A Weyl semimetal slab of finite thickness has no sharp end to its Fermi arc. How the end is rounded follows from one length ratio. Take a two-node lattice model, cut into $N$ layers along $x$ with hard walls, and set $k_y=0$. Each $k_z$ then gives a one-dimensional problem with hopping $t=1.09$ eV and a mass $M(k_z)$, which is negative between the nodes, where the arc lives, and changes sign at each node.

Close to a node, at low energy, only $t$ and $M$ matter. With the layer spacing $a$ as unit of length, they form a single length, $t/|M|$, to be compared with the thickness $N$. The lowest positive level must therefore take the form

$$E=\frac{t}{N}\,f\!\left(\frac{MN}{t}\right).$$

On the dotted line of panel (a), where $M=0$, this demands that each doubling of $N$ halve the level. Panel (b) tests the law at every other mass.

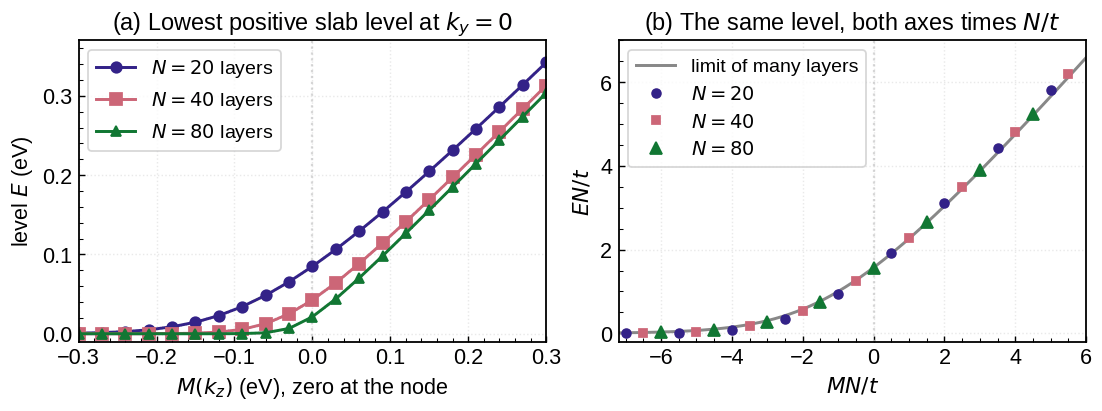

The three curves of (a) close up onto the grey one as $N$ grows. The dark blue points miss it on both sides: they lie below it on the left, by about a fifth at $MN/t=-2.5$, and slightly above it at the far right. A given $MN/t$ means a larger $|M|$ in a thinner slab, and for 20 layers it is no longer small on the scale of the hopping.

The curve also tells where the arc state stops being a surface state. Inside the slab the level obeys $E^2=M^2+t^2q^2$, with $q$ the wave number across the layers, so that

$$(qN)^2=\left(\frac{EN}{t}\right)^2-\left(\frac{MN}{t}\right)^2 .$$

Lay a ruler on panel (b) along the line $EN/t=-MN/t$, the bulk band edge for negative mass. Where the curve runs below the ruler, $q$ is imaginary and the state clings to the faces. Where it runs above, $q$ is real and the state is a standing wave. Call the crossing $MN/t=-c$ and read off $c$. There $q=0$, and each of the two wave components grows linearly from one wall to the other.

The crossing lies to the left of the dotted line. In a slab, then, the surface state is lost before the node is reached, at $M=-ct/N$, in planes of $k_z$ whose bulk Chern number is still of size one. The level passes this point without a kink.

**Use it.** A slab of the same model has 50 layers. Near the node at $k_0=1.43/a$ the mass is $M\approx v_z(k_z-k_0)$, with $v_z=1.00$ eV $a$.

1. By how much does the surface-bound part of the arc fall short of each node?
2. What is the level at $M=-0.011$ eV?

*Check.* The energy unit is $t/N=0.0218$ eV. With your $c$, the shortfall $ct/(Nv_z)$ should come to about $0.02/a$ at each end, out of a full arc length of $2.86/a$. For the second question, enter panel (b) at $MN/t\approx-0.5$ and multiply the height of the curve by $t/N$: the level is about 27 meV, more than twice $|M|$, so the state is already a standing wave.

Timing: a run of the calculation behind this needed 0.2 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
